## The critical doping–length product from the ringing of two diodes

**Lecturer:** Two model GaAs transferred-electron diodes are biased at the same field, far above the threshold at which the drift velocity peaks. Each is held at constant voltage and disturbed slightly, and the most slowly decaying part of its current is fitted to $e^{-\Gamma t}\cos(2\pi ft+\varphi)$. The readings are made for this exercise. Their errors are independent, with relative standard uncertainties $u$.

| Reading | Diode A | Diode B | $u$ |
|---|---|---|---|
| Length $L$ (µm) | 10.0 | 10.0 | 1 % |
| Doping $n$ (cm⁻³) | 1.00 × 10¹⁴ | 4.00 × 10¹⁴ | 3 % |
| Frequency $f$ (GHz) | 10.6 | 10.7 | 1 % |
| Decay rate $\Gamma$ (ns⁻¹) | 15.0 | 2.0 | 5 % |

Find the drift velocity $v$, the differential mobility $\mu_d$, and the product $nL$ at which such a diode turns unstable.

**Student:** Both currents die away. With a negative mobility a bunch of charge grows, so shouldn't I conclude that $\mu_d$ is positive?

**Lecturer:** Test that in the model. Take one dimension, fixed ionised donors of density $n$, a uniform dc field, no diffusion, and no field perturbation at the cathode. The drift velocity $v_e(E)$ follows the local field instantly; at the bias point its value is $v$ and its slope is $\mu_d$. The permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ is taken as independent of frequency and free of error, with the compiled static value of 12.87 for $\varepsilon_r$ (300 K; Rakita 2019).

Electrons drift from the cathode at $x=0$ to the anode at $x=L$. Count the field $E$ and the total current density $J$ as positive towards the cathode. With elementary charge $q$ and electron density $n_e$,

$$\varepsilon\frac{\partial E}{\partial x}=q(n_e-n),\qquad J=qn_ev_e(E)+\varepsilon\frac{\partial E}{\partial t},$$

and charge conservation makes $J$ independent of $x$. Small perturbations, marked by the index 1, obey

$$\frac{\partial E_1}{\partial t}+v\frac{\partial E_1}{\partial x}+\omega_dE_1=\frac{J_1}{\varepsilon},\qquad \omega_d=\frac{qn\mu_d}{\varepsilon}.$$

**Student:** Differentiate that in $x$ and the right side drops out. A moving charge perturbation goes as $e^{-\omega_dt}$, which grows for negative $\mu_d$, as I said.

**Lecturer:** It grows during the transit time $\tau=L/v$ and then leaves through the anode. We call the diode stable when every mode $e^{pt}$ of the whole device decays. Put $g=(p+\omega_d)\tau$. The solution with $E_1(0)=0$, and the voltage across it, are

$$E_1=\frac{J_1\tau}{\varepsilon g}\left(1-e^{-gx/L}\right),\qquad V_1=\int_0^LE_1\,dx=\frac{J_1\tau L}{\varepsilon}\,\frac{e^{-g}-1+g}{g^2}.$$

Constant voltage means $V_1=0$. Since $J_1=0$ would give $E_1=0$, a mode needs

$$e^{-g}=1-g.$$

**Student:** Then $g=0$ is a root, giving $p=-\omega_d$, and my growing solution is back.

**Lecturer:** The denominator cancels that root: the last fraction in $V_1$ tends to $1/2$. For any other real $g$ we have $e^{-g}>1-g$, so the modes are complex. Write $g=-a\pm ib$ with $b>0$:

$$e^a\cos b=1+a,\qquad e^a\sin b=b.$$

The second equation requires $\sin b>0$ and gives $a=\ln(b/\sin b)>0$. Eliminating $a$ leaves

$$H(b)=b\cot b-1-\ln\frac{b}{\sin b}=0,\qquad H'(b)=-b\left[1+\left(\cot b-\frac1b\right)^2\right]<0.$$

On $(0,\pi)$ the function falls from zero and has no root. On $(2\pi,3\pi)$ it falls from $+\infty$ to $-\infty$ and has one.

**Student:** The later intervals have roots too. Why should the first decide?

**Lecturer:** Square and add the two equations: $b^2=e^{2a}-(1+a)^2$. This increases with $a$ for $a>0$, so a larger $b$ means a larger $a$ and a more strongly damped mode. From here on $a$ and $b$ denote the first root, $a$ = 2.089 and $b$ = 7.461. With $p=g/\tau-\omega_d=-\Gamma\pm2\pi if$,

$$2\pi f=\frac{bv}{L},\qquad \Gamma=\frac{av}{L}+\frac{qn\mu_d}{\varepsilon}.$$

Stability means $\Gamma>0$. For negative $\mu_d$, under our premises, that is

$$\boxed{nL<N_c=\frac{a\,\varepsilon v}{q|\mu_d|}}$$

with the coefficient 2.09. At the limit your bunch grows by a factor $e^a$ = 8.08 in one transit; with less growth, all modes decay.

**Student:** So the frequency gives $v$, and the decay rate then gives $\mu_d$.

**Lecturer:** Yes. Let $r$ be the ratio of $\Gamma$ to the decay rate $av/L$ that zero mobility would give. Then

$$r=\frac{b\,\Gamma}{2\pi af},\qquad v=\frac{2\pi fL}{b},\qquad \mu_d=-\frac{2\pi af\varepsilon}{b\,qn}(1-r),\qquad N_c=\frac{nL}{1-r}.$$

The mobility is negative when $r<1$, and the last formula holds in that case. Notice that $\varepsilon$ has cancelled from it.

| Inferred | Diode A | Diode B |
|---|---|---|
| $r$ | 0.804 | 0.106 |
| $v$ (cm/s) | 8.93 × 10⁶ | 9.01 × 10⁶ |
| $\mu_d$ (cm²/(V s)) | −259 | −299 |
| $N_c$ (cm⁻²) | 5.12 × 10¹¹ | 4.48 × 10¹¹ |

**Student:** Negative in both, then. But the mobilities differ by 13 % of B's value, more than the uncertainty of any reading. Doesn't that refute the model?

**Lecturer:** Carry the errors through first. Define

$$K=\frac{r}{1-r}=\frac{N_c}{nL}-1.$$

Since $d\ln r=d\ln\Gamma-d\ln f$ and $d\ln(1-r)=-K\,d\ln r$, the logarithmic differentials are

$$d\ln v=d\ln f+d\ln L,$$

$$d\ln|\mu_d|=(1+K)\,d\ln f-K\,d\ln\Gamma-d\ln n,$$

$$d\ln N_c=d\ln n+d\ln L+K\,(d\ln\Gamma-d\ln f).$$

To first order, independent errors add in quadrature:

$$u_v^2=u_f^2+u_L^2,\qquad u_\mu^2=(1+K)^2u_f^2+K^2u_\Gamma^2+u_n^2,$$

$$u_{N_c}^2=u_n^2+u_L^2+K^2\left(u_\Gamma^2+u_f^2\right).$$

| | Diode A | Diode B |
|---|---|---|
| $K$ | 4.12 | 0.119 |
| $u_v$ (%) | 1.4 | 1.4 |
| $u_\mu$ (%) | 21 | 3.3 |
| $u_{N_c}$ (%) | 21 | 3.2 |

The mobilities differ by 40 cm²/(V s), and the standard uncertainty of that difference is 56 cm²/(V s). They are consistent. In the lightly doped diode A, the mobility comes from the difference of two comparable rates, $\Gamma$ and $av/L$, and $K$ measures the resulting magnification of errors.

**Student:** Since $N_c$ is proportional to $v/|\mu_d|$, why not just add $u_v^2$ and $u_\mu^2$?

**Lecturer:** Both contain the same frequency reading. Raising $f$ raises $v$ and $|\mu_d|$ together, and part of the change cancels in their ratio. Your sum exceeds $u_{N_c}^2$ by $2(1+K)u_f^2$.

**Student:** I still distrust a first-order error as large as A's.

**Lecturer:** Then take a finite step. Replacing $\Gamma$ by $\Gamma(1+\delta)$ multiplies $1-r$ by $1-K\delta$. For $K\delta<1$ it therefore multiplies $|\mu_d|$ by $1-K\delta$ and $N_c$ by $1/(1-K\delta)$. The mobility responds linearly to this error, which is why I compared mobilities. The critical product responds asymmetrically: for diode A, $\delta=\pm u_\Gamma$ gives factors of 1.26 and 0.829.

**Student:** So the diode closer to instability is the better probe. Should I refine its decay rate further?

**Lecturer:** Refine its doping. As $nL$ approaches $N_c$, $K$ tends to zero and $u_{N_c}$ tends to $\sqrt{u_n^2+u_L^2}$, here 3.16 %. Diode B already has 3.22 %, and the doping supplies the largest term. From B we infer a differential mobility of −299 ± 10 cm²/(V s) and a critical product of 4.48 × 10¹¹ cm⁻². At this length and bias field, the inferred stability limit is a doping of $N_c/L=n/(1-r)$ = 4.5 × 10¹⁴ cm⁻³, with a relative standard uncertainty of $\sqrt{u_{N_c}^2-u_L^2}$ = 3.1 %.

The relative uncertainty $u_{N_c}$ is plotted here against $nL/N_c=1-r$, with the relative uncertainties of the four readings held fixed. The part due to the ringing, $K\sqrt{u_\Gamma^2+u_f^2}$, falls to zero at the stability limit and drops below the 3.16 % due to doping and length once $nL/N_c$ exceeds 0.62. Diode A, at $nL/N_c$ = 0.20, sits on the steep part of the curve, while diode B, at 0.89, has almost reached the floor.

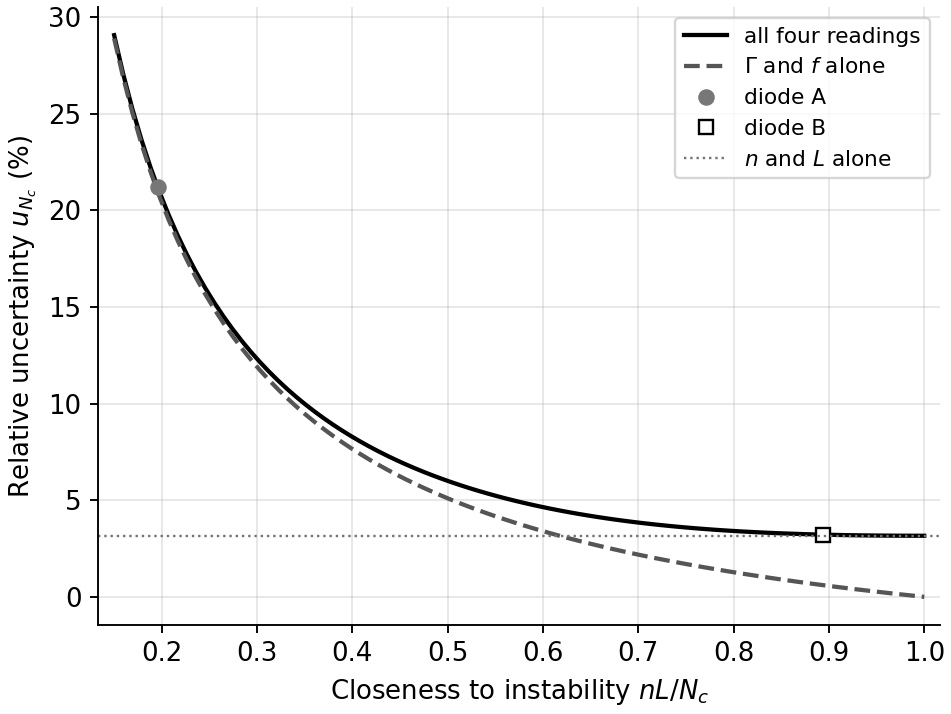

**Student:** And what went into the readings?

**Lecturer:** An assumed velocity of 9 × 10⁶ cm/s and an assumed differential mobility of −300 cm²/(V s), so the results belong to this model. Those parameters give a frequency of 10.69 GHz and decay rates of 14.6 ns⁻¹ for A and 1.93 ns⁻¹ for B, which I shifted by less than their uncertainties and rounded. Their critical product is 4.46 × 10¹¹ cm⁻². Diode B recovers the velocity, the mobility and the critical product, each within one standard uncertainty.